## How wide does silicon-29 make a donor EPR line, and does the width follow √f?

I am working through the EPR linewidth of phosphorus donors in natural silicon. A fraction $f$ of the lattice sites, 4.7 percent, holds silicon-29 with nuclear spin $I=1/2$. The other silicon nuclei have no spin. The isotopes are distributed at random, and the nuclei are unpolarised.

For the donor electron I use a model with an assumed isotropic $g$ factor of 2 and five shells of silicon sites. A silicon-29 nucleus on a site of shell $k$ has the isotropic hyperfine coupling $a_k$, given as a frequency. The numbers of sites $N_k$ and the couplings are assumed, and sites outside these shells have zero coupling.

| Shell $k$ | Sites $N_k$ | $a_k$ (MHz) |
|---|---:|---:|
| 1 | 6 | 6 |
| 2 | 12 | 4.5 |
| 3 | 12 | 3 |
| 4 | 24 | 2 |
| 5 | 24 | 1.5 |

1. What is the rms width of one phosphorus hyperfine line, in frequency and in magnetic field?
2. What does it become if silicon-29 is reduced to 0.1 percent and the electron wavefunction stays the same?
3. May I treat the line as a Gaussian and convert the rms width to any other width by a constant factor?

---

## Answer

The rms width is 2.90 MHz, or 0.104 mT, in your model of natural silicon. It falls to 0.423 MHz, or 0.0151 mT, in the enriched crystal. The rms width does follow $\sqrt f$, but the line shape changes with $f$, so the Gaussian conversion fails in the enriched case.

### From the Hamiltonian to a line shift

Take the field along $z$, use dimensionless spin operators, and let the electron Zeeman energy be large enough that only the secular hyperfine terms are kept. To this order,

$$
\frac{H}{h}=\frac{g\mu_B B}{h}S_z+A_P S_zK_z+S_z\sum_l \xi_l a_l I_{l,z}.
$$

Here $K_z$ belongs to the phosphorus nucleus and $A_P$ is its coupling. The variable $\xi_l$ is 1 if site $l$ holds silicon-29 and 0 otherwise. Nuclear Zeeman terms are left out because they cancel in a transition that leaves every nuclear projection unchanged.

The EPR transition takes $m_S$ from $-1/2$ to $+1/2$. Its frequency is therefore

$$
\nu=\frac{g\mu_B B}{h}+A_P m_P+\delta,
\qquad
\delta=\sum_l \xi_l a_l m_l .
$$

Choosing one phosphorus line fixes $m_P$. The second term then moves the whole line without broadening it, and the spread comes from $\delta$.

### The variance

In an unpolarised ensemble, each of the $2I+1$ values of $m_l$ has the same probability. Hence

$$
\langle m_l\rangle=0,\qquad
\langle m_l^2\rangle=\frac{1}{2I+1}\sum_{m=-I}^{I}m^2=\frac{I(I+1)}{3}.
$$

Since $\xi_l$ is 0 or 1, $\xi_l^2=\xi_l$ and $\langle\xi_l^2\rangle=f$. Occupation and spin projection are independent, so one site contributes $f a_l^2 I(I+1)/3$ to $\langle\delta^2\rangle$.

For two different sites, the cross term contains $\langle m_l\rangle\langle m_{l'}\rangle=0$. The contributions add:

$$
\boxed{\sigma_\nu^2=f\,\frac{I(I+1)}{3}\sum_l a_l^2}
$$

The sum runs over all sites, whether or not a particular donor has silicon-29 there. The factor $f$ does the averaging over isotope arrangements. The signs of the couplings drop out because each coupling is squared.

### 1. Natural silicon

For $I=1/2$ the spin factor is $I(I+1)/3=1/4$. Grouping equal couplings into shells gives

$$
\sigma_\nu=\frac12\sqrt{f\,Q_2},\qquad Q_2=\sum_k N_k a_k^2 .
$$

| Shell $k$ | $N_k a_k^2$ (MHz²) | Share of variance (%) |
|---|---:|---:|
| 1 | 216 | 30.1 |
| 2 | 243 | 33.9 |
| 3 | 108 | 15.1 |
| 4 | 96 | 13.4 |
| 5 | 54 | 7.53 |

The sum is $Q_2=$ 717 MHz². Shell 2 contributes the most, although shell 1 has the larger coupling, because shell 2 has more sites.

With $f=$ 4.7 percent, the variance is 8.42 MHz², and its square root is

$\sigma_\nu=$ **2.90 MHz**.

In a field sweep the microwave frequency is fixed. A frequency shift $\delta$ must then be compensated by a field shift $-h\delta/(g\mu_B)$, so

$$
\sigma_B=\frac{h\sigma_\nu}{g\mu_B}.
$$

This gives $\sigma_B=$ **0.104 mT**. Both numbers are standard deviations, not full widths at half maximum.

### 2. Enriched silicon

A fixed wavefunction leaves every $a_l$, and hence $Q_2$, unchanged. The ratio of the widths is

$$
\frac{\sigma_\nu(f')}{\sigma_\nu(f)}=\sqrt{\frac{f'}{f}} .
$$

For $f'=$ 0.1 percent the ratio is 0.146. The new widths are

$\sigma_\nu=$ **0.423 MHz** and $\sigma_B=$ **0.0151 mT**.

### 3. Why the Gaussian conversion fails

The variance does not fix the shape. For that, use the characteristic function of the shift, with $s$ the variable conjugate to $\delta$. A spin-1/2 site has shift 0 with probability $1-f$ and shifts $\pm a_l/2$ with probability $f/2$ each. Independence turns the sum of shifts into a product:

$$
\left\langle e^{is\delta}\right\rangle=\prod_l\left[1-f+f\cos\frac{a_l s}{2}\right].
$$

The logarithm is a sum over sites. Its second derivative at $s=0$ is $-\sigma_\nu^2$, which recovers the variance above. Its fourth derivative there is the fourth cumulant,

$$
\kappa_4=\frac{f(1-3f)}{16}\sum_l a_l^4 .
$$

Dividing by $\sigma_\nu^4$ gives the excess kurtosis:

$$
\gamma_2=\frac{\kappa_4}{\sigma_\nu^4}
=\frac{1-3f}{f}\,\frac{\sum_l a_l^4}{\left(\sum_l a_l^2\right)^2}.
$$

A Gaussian has $\gamma_2=0$. Your model gives 0.504 for natural silicon and 27.5 for the enriched crystal. The shape therefore changes on enrichment, as well as the scale.

The curve for enriched silicon stays high where the Gaussian has fallen almost to zero, while the curve for natural silicon lies only slightly above the Gaussian. Plotted is the characteristic function $\langle e^{is\delta}\rangle$ against $s\sigma_\nu$ for $f=$ 4.7 percent and $f'=$ 0.1 percent, with the site numbers and couplings of the five shells held fixed. Each curve is scaled with its own rms width, so the differences that remain are differences in shape.

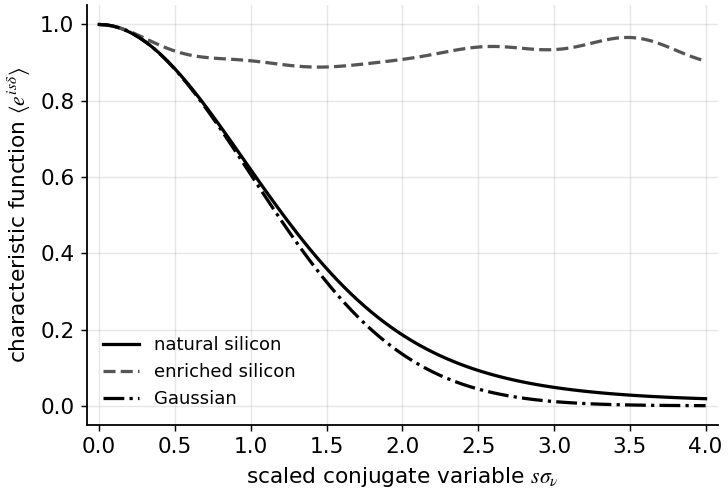

There is also a direct way to see the failure. The five shells contain 78 sites in total. The probability that all of them are free of silicon-29 is

$$
P_0=(1-f)^{N},\qquad N=\sum_k N_k .
$$

This is 2.34 percent in natural silicon and 92.5 percent in the enriched crystal. In the latter, more than half of the donors have exactly zero shift.

Now measure the width by the interval between the lower and upper quartiles of $\delta$. The distribution is symmetric and more than half of it sits at zero, so both quartiles are zero and this width vanishes. The rms width stays finite because the remaining donors are shifted. For a Gaussian, the interquartile width is a fixed nonzero multiple of $\sigma_\nu$, so that conversion gives the wrong answer here.

Use $\sqrt f$ for the **rms** width at fixed wavefunction. For a half-width or an interquartile width, work from the full distribution at each $f$.